Dear Marta,

your question about the strengths of the $n$LO lines of ZnSe near the outgoing resonance leads to one formula, and six problems build it. All $\gamma$ below are half-widths in energy: an exciton amplitude decays as $e^{-\gamma t/\hbar}$, its population as $e^{-2\gamma t/\hbar}$, and a loss rate $\Gamma$ corresponds to $\gamma=\hbar\Gamma/2$.

The model has one isotropic 1s exciton band with bottom $E_X$, total mass $M$ and kinetic energy $E=\hbar^2K^2/2M$. Its LO phonons have one energy $\hbar\Omega$ and are unoccupied before the scattering. Photon momenta are set to zero. After $j$ emitted phonons the energy left for motion is
\begin{equation}
w_j=\hbar\omega_L-E_X-j\hbar\Omega , \label{w}
\end{equation}
where $\hbar\omega_L$ is your laser photon energy. The scattered photon of the $n$LO line has energy $E_X+w_n$, so the outgoing resonance is $w_n=0$.

\section*{Problem 1: one intermediate state}

\textbf{Task.} The density of exciton states is $\rho(E)=C\sqrt E$ for $E>0$. Evaluate the sum of $1/[(w-E)^2+\gamma^2]$ over the band, and compare $w>0$ with $w<0$ for small $\gamma$.

\textbf{Solution.} Put $z=w+i\gamma$. Then
\begin{equation}
\frac{1}{(E-w)^2+\gamma^2}=\frac1\gamma\,\mathrm{Im}\,\frac{1}{E-z}.
\end{equation}
With $E=u^2$ the integrand becomes $2u^2/(u^2-z)=2+2z/(u^2-z)$. The constant 2 is real and drops out of the imaginary part. The rest is even in $u$, and closing the contour around the pole $u=\sqrt z$ in the upper half-plane gives
\begin{equation}
z\int_{-\infty}^{\infty}\frac{du}{u^2-z}=i\pi\sqrt z .
\end{equation}
The sum is therefore
\begin{equation}
\int_0^\infty\!\frac{C\sqrt E\,dE}{(w-E)^2+\gamma^2}
=\frac{\pi C}{\gamma}\,\mathrm{Re}\sqrt{w+i\gamma}
=\frac{\pi C}{\gamma}\sqrt{\frac{\sqrt{w^2+\gamma^2}+w}{2}} . \label{lor}
\end{equation}
For $w>0$ and $\gamma\to0$ the root tends to $\sqrt w$, and the sum tends to
\begin{equation}
\frac{\pi\rho(w)}{\gamma}. \label{real}
\end{equation}
For $w=-\Delta<0$ the root tends to $\gamma/(2\sqrt\Delta)$, and the sum tends to $\pi C/(2\sqrt\Delta)$. The first case is a real intermediate state, whose contribution grows with its lifetime. The second is a virtual one, whose contribution does not depend on the lifetime in this limit.

If a smooth factor stands in the sum, the real case keeps its value at $E=w$, because
\begin{equation}
\frac{1}{(w-E)^2+\gamma^2}\;\to\;\frac{\pi}{\gamma}\,\delta(w-E)\qquad(\gamma\to0). \label{delta}
\end{equation}

\section*{Problem 2: one phonon step}

\textbf{Task.} An exciton at energy $w_j$ emits an LO phonon with matrix element $M_{j,j+1}$. Express the emission as a half-width, and find the factor that one real step contributes to a scattering rate.

\textbf{Solution.} The golden rule gives the emission rate
\begin{equation}
\Gamma_j=\frac{2\pi}{\hbar}\sum_{K_{j+1}}|M_{j,j+1}|^2\,\delta(w_{j+1}-E_{j+1}),
\end{equation}
and $\gamma=\hbar\Gamma/2$ turns it into
\begin{equation}
\gamma_{\mathrm{LO},j}=\pi\sum_{K_{j+1}}|M_{j,j+1}|^2\,\delta(w_{j+1}-E_{j+1}). \label{glo}
\end{equation}
In a squared amplitude, state $j$ supplies the factor $1/\gamma_j$ by \eqref{delta}. The vertex that follows supplies $|M_{j,j+1}|^2$, and state $j+1$ supplies $\pi\,\delta(w_{j+1}-E_{j+1})$ together with its own $1/\gamma_{j+1}$. Collecting everything that belongs to the step from $j$ to $j+1$ gives
\begin{equation}
\beta_j=\frac{\gamma_{\mathrm{LO},j}}{\gamma_j}. \label{beta}
\end{equation}
This is the branching ratio: the share of LO emission among all losses of state $j$.

For comparison, let the coupling be a constant $|M|^2$ and let the added intermediate state be virtual. Problem 1 then gives the factor $|M|^2\pi C/(2\sqrt\Delta)$, which is proportional to the squared coupling. In \eqref{beta} the squared coupling stands in the numerator and, through the LO part of $\gamma_j$, in the denominator as well.

\section*{Problem 3: the whole ladder}

\textbf{Task.} Find the rate $W_n$ of $n$LO scattering for $n\ge2$ when the states $1,\dots,n-1$ are real.

\textbf{Solution.} The photon creates an exciton at $K=0$ with matrix element $D$. This exciton goes through $K_1,\dots,K_{n-1}$, returns to $K=0$ with the last phonon, and emits a photon of mode $s$ with matrix element $D_s$. Three premises enter.

\begin{itemize}
\item A set of $n$ phonons can be emitted in $n!$ orders. The $n!$ squares of these amplitudes cancel the $1/n!$ of the sum over sets, which leaves one free sum over $K_1,\dots,K_{n-1}$. For $n\ge3$ I keep these squares and drop the interference. For $n=2$ the phonons have wavevectors $\mathbf q$ and $-\mathbf q$, and the two orders pass through $\mathbf K_1=-\mathbf q$ and $\mathbf K_1=\mathbf q$, with equal energies and equal products of matrix elements. The two amplitudes are equal, and the square of their sum is twice the sum of their squares. The free sum is therefore multiplied by $\eta_n$, with $\eta_2=2$ and $\eta_n=1$ for $n\ge3$.
\item The laser lies many half-widths above $E_X$, so the first denominator is $w_0^2$.
\item Each $\gamma_j$ is taken at the energy $w_j$ and is small enough for \eqref{delta}.
\end{itemize}

The last real exciton radiates through the $K=0$ state of half-width $\gamma_0$. The golden rule for this phonon-assisted emission gives
\begin{equation}
\gamma_{\mathrm{rad}}=\frac{\pi|M_{n-1,0}|^2}{w_n^2+\gamma_0^2}\sum_s|D_s|^2\,\delta(\hbar\omega_s-E_X-w_n). \label{grad}
\end{equation}
The scattering rate is then
\begin{equation}
W_n=\eta_n\frac{2\pi}{\hbar}\frac{|D|^2}{w_0^2}\sum_{K_1\dots K_{n-1}}
|M_{0,1}|^2\left[\prod_{j=1}^{n-2}\frac{|M_{j,j+1}|^2}{(w_j-E_j)^2+\gamma_j^2}\right]
\frac{\gamma_{\mathrm{rad}}/\pi}{(w_{n-1}-E_{n-1})^2+\gamma_{n-1}^2}.
\end{equation}
Do the sum over $K_{n-1}$ first. By \eqref{delta} and \eqref{glo} it gives $(\gamma_{\mathrm{LO},n-2}/\pi)(\gamma_{\mathrm{rad}}/\gamma_{n-1})$. In an isotropic band this depends on the length of $K_{n-2}$ and not on its direction, so the next sum has the same form. Each further sum adds one ratio $\beta_j$, and what remains at the end, besides $\eta_n$, is the rate of phonon-assisted absorption,
\begin{equation}
W_{\mathrm{abs}}=\frac{2\pi}{\hbar}\frac{|D|^2}{w_0^2}\sum_{K_1}|M_{0,1}|^2\,\delta(w_1-E_1). \label{abs}
\end{equation}
Division by the speed of light in the crystal turns rates into probabilities per path length: $W_{\mathrm{abs}}$ into the absorption coefficient $\alpha(\omega_L)$ of this process, and $W_n$ into the scattering efficiency
\begin{equation}
\boxed{\,S_n=\eta_n\,\alpha(\omega_L)\left[\prod_{j=1}^{n-2}\frac{\gamma_{\mathrm{LO},j}}{\gamma_j}\right]\frac{\gamma_{\mathrm{rad}}}{\gamma_{n-1}}\,} \label{main}
\end{equation}
For $n=2$ the product is empty and equals 1. The outgoing resonance sits in $\gamma_{\mathrm{rad}}$, through the factor $1/(w_n^2+\gamma_0^2)$.

\section*{Problem 4: populations and powers of the coupling}

\textbf{Task.} Recover \eqref{main} for $n\ge3$ from a steady-state balance of populations. Then multiply every squared exciton--phonon matrix element by $g$ and find how $S_{n+1}/S_n$ responds at a fixed scattered photon energy.

\textbf{Solution.} Let $N_j$ be the population of step $j$. Feeding equals loss:
\begin{equation}
W_{\mathrm{abs}}=\frac{2\gamma_1}{\hbar}N_1,\qquad
\frac{2\gamma_{\mathrm{LO},j}}{\hbar}N_j=\frac{2\gamma_{j+1}}{\hbar}N_{j+1}.
\end{equation}
The photon output $2\gamma_{\mathrm{rad}}N_{n-1}/\hbar$ follows by substitution and equals $W_n$ for $n\ge3$. Under the premises of Problem 3 the scattering in these orders is thus absorption, relaxation and emission in sequence. For $n=2$ the interference of the two phonon orders doubles the output of the balance.

At a fixed scattered energy the two ladders share all their lower steps and the same last factor. The longer one has one more real state at the top, with half-width $\gamma=g\,\gamma_{\mathrm{LO}}+\gamma_b$, where $\gamma_b$ collects all losses other than LO emission. Hence
\begin{equation}
\frac{S_{n+1}}{S_n}=\frac{\eta_{n+1}}{\eta_n}\,\frac{\alpha(\omega_L+\Omega)}{\alpha(\omega_L)}\;\beta,\qquad
\beta=\frac{g\,\gamma_{\mathrm{LO}}}{g\,\gamma_{\mathrm{LO}}+\gamma_b}. \label{ratio}
\end{equation}
The factors $\eta_n$ do not contain $g$. Both absorption coefficients are proportional to $g$, so their ratio is free of it. The remaining dependence is
\begin{equation}
\frac{d\ln\beta}{d\ln g}=\frac{\gamma_b}{g\,\gamma_{\mathrm{LO}}+\gamma_b}=1-\beta .
\end{equation}
When LO emission dominates the losses, $\beta\to1$, the exponent tends to 0, and an additional order costs no power of the coupling. When other losses dominate, the exponent tends to 1 and each order costs one factor $g$, as a virtual step does.

\section*{Problem 5: the LO half-width of a 1s exciton}

\textbf{Task.} Electron and hole, with masses $m_e$ and $m_h$, couple to LO phonons by the Fr\"ohlich interaction. Find $\gamma_{\mathrm{LO}}$ for a 1s exciton of kinetic energy $m\hbar\Omega$, with integer $m\ge2$.

\textbf{Solution.} For one charge in a crystal of volume $V$ the squared Fr\"ohlich matrix element is
\begin{equation}
\frac{B}{Vq^2},\qquad B=\frac{e^2\hbar\Omega}{2\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\end{equation}
Electron and hole contribute with opposite signs. Relative to the centre of mass they sit at $(m_h/M)\mathbf r$ and $-(m_e/M)\mathbf r$. The 1s state of radius $a=4\pi\varepsilon_0\varepsilon_s\hbar^2/(\mu e^2)$, with reduced mass $\mu$, has
\begin{equation}
\langle e^{i\mathbf Q\cdot\mathbf r}\rangle=\left[1+(Qa/2)^2\right]^{-2}.
\end{equation}
With $x=qa$ the exciton therefore has $|M_q|^2=(B/Vq^2)f(x)^2$, where
\begin{equation}
f(x)=\left[1+\left(\frac{m_ex}{2M}\right)^2\right]^{-2}-\left[1+\left(\frac{m_hx}{2M}\right)^2\right]^{-2}.
\end{equation}
In \eqref{glo} the delta function fixes the final wavevector $K'$ and leaves an integral over the angle between $K$ and $K'$:
\begin{equation}
\gamma_{\mathrm{LO}}=\pi\,\frac{V}{(2\pi)^3}\,\frac{2\pi MK'}{\hbar^2}\int_{-1}^{1}|M_q|^2\,d\cos\theta .
\end{equation}
From $q^2=K^2+K'^2-2KK'\cos\theta$ follows $|d\cos\theta|=q\,dq/(KK')$. With $k_m=a\sqrt{2Mm\hbar\Omega}/\hbar$ the result is
\begin{equation}
\gamma_{\mathrm{LO}}(m)=\frac{MBa}{4\pi\hbar^2k_m}\int_{k_m-k_{m-1}}^{k_m+k_{m-1}}\frac{f(x)^2}{x}\,dx . \label{gm}
\end{equation}

\section*{Problem 6: the ZnSe lines at the outgoing resonance}

\textbf{Task.} For each order $n=2,\dots,5$ the laser is set so that the $n$LO line falls on the outgoing resonance. Find the relative line strengths.

\textbf{Solution.} The compiled values for ZnSe are an LO wavenumber of 252 cm$^{-1}$ (Talwar 2016), $\varepsilon_s=9.1$ (Palmer 2008), $\varepsilon_\infty=5.9$ (Rakita 2019) and $m_e=0.13$ free-electron masses (Karazhanov 2005). Two parameters are assumed: a single isotropic hole mass of 0.6 free-electron masses and $\gamma_b=1$ meV for every real state above the last one. The line strengths below are results of this model.

The phonon energy is $\hbar\Omega=31.2$ meV and the exciton radius is $a=4.51$ nm. At $w_n=0$ equation \eqref{w} gives $w_0=n\hbar\Omega$, and the real states have kinetic energies $(n-1)\hbar\Omega,\dots,\hbar\Omega$. The branching steps start from all of these except the last. Equation \eqref{gm} gives the half-widths
\begin{equation}
\gamma_{\mathrm{LO}}(2),\ \gamma_{\mathrm{LO}}(3),\ \gamma_{\mathrm{LO}}(4)=7.89,\ 7.05,\ 6.27\ \mathrm{meV},
\end{equation}
and the branching ratios
\begin{equation}
\beta(2),\ \beta(3),\ \beta(4)=0.888,\ 0.876,\ 0.862.
\end{equation}
The small-width premise can be checked with \eqref{lor} for constant coupling: at $w=2\hbar\Omega$ and $\gamma=\gamma_{\mathrm{LO}}(2)+\gamma_b$ the full sum exceeds \eqref{real} by 0.25 per cent.

For the absorption, insert $|M_{0,1}|^2\propto f(k_{n-1})^2/k_{n-1}^2$ and a density of states proportional to $k_{n-1}$ into \eqref{abs}. With $D$ and the speed of light taken as equal for all laser settings,
\begin{equation}
\alpha_n\propto\frac{f(k_{n-1})^2}{n^2\,k_{n-1}} .
\end{equation}
The last factor of \eqref{main} is common to all orders, because the last real state and the scattered photon are the same. It cancels when the strengths are referred to the 2LO line. The yield $Y_n=S_n/\alpha_n$ then changes through the branching ratios and, from 2LO to 3LO, also through $\eta_3/\eta_2=1/2$:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $\hbar\omega_L-E_X$ (meV) & $\alpha_n/\alpha_2$ & $Y_n/Y_2$ & $S_n/S_2$\\ \hline
2 & 62.5 & 1 & 1 & 1\\
3 & 93.7 & 0.264 & 0.444 & 0.117\\
4 & 125 & 0.0932 & 0.389 & 0.0362\\
5 & 156 & 0.0395 & 0.335 & 0.0132
\end{tabular}
\end{center}

From 2LO to 5LO the absorption falls by a larger factor than the yield. To compare cascade efficiencies, divide each of your line strengths by $\eta_n$ and by the phonon-assisted absorption at its own laser energy.

The coupling test of Problem 4 can be made on the same numbers. Halve all squared exciton--phonon matrix elements and keep $\gamma_b$ fixed. The ratio $S_5/S_2$ is then multiplied by 0.703, whereas three additional virtual steps would multiply it by $1/8$. In this model the three additional phonons of the 5LO line therefore bring three branching ratios into the yield, the smallest of which is 0.862, and not three powers of the squared coupling.

The factor $g$ on all squared exciton–phonon matrix elements is varied in the figure, with $\gamma_b$ fixed at 1 meV, and $S_5/S_2$ is shown relative to its value at $g=1$. For strong coupling the curve of the real steps levels off, while three additional virtual steps would keep rising as $g^3$. For weak coupling, where other losses dominate, the two curves approach the same slope.

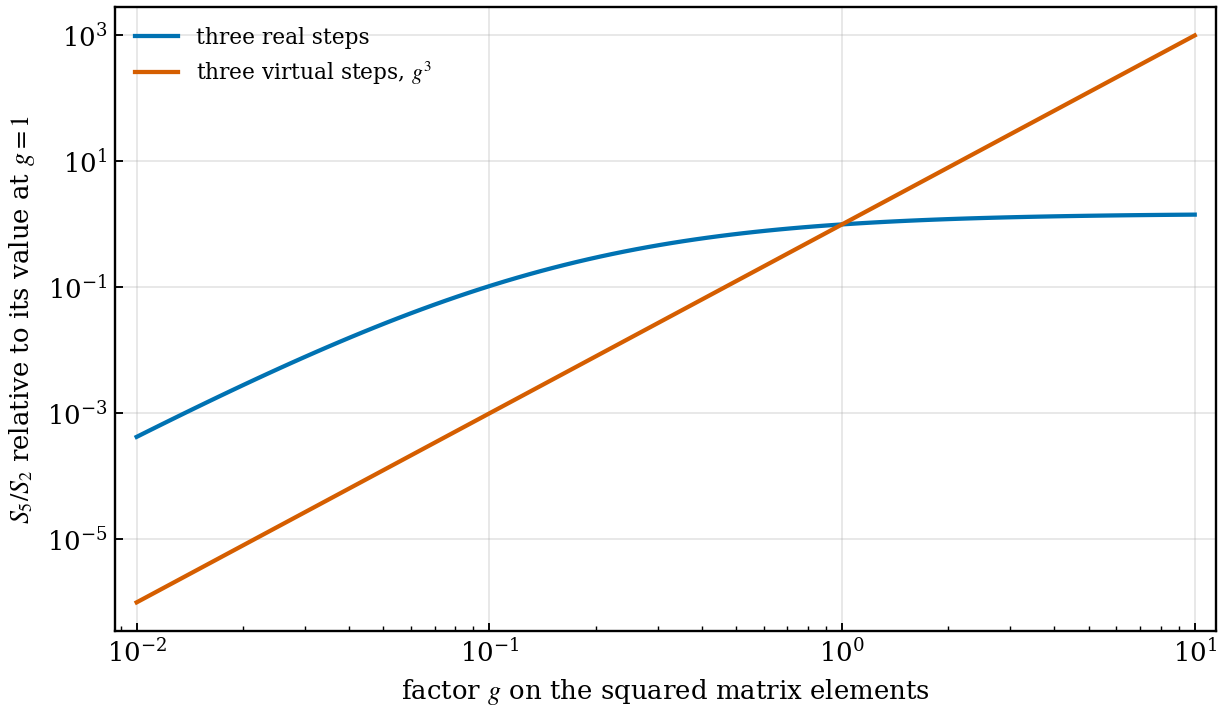

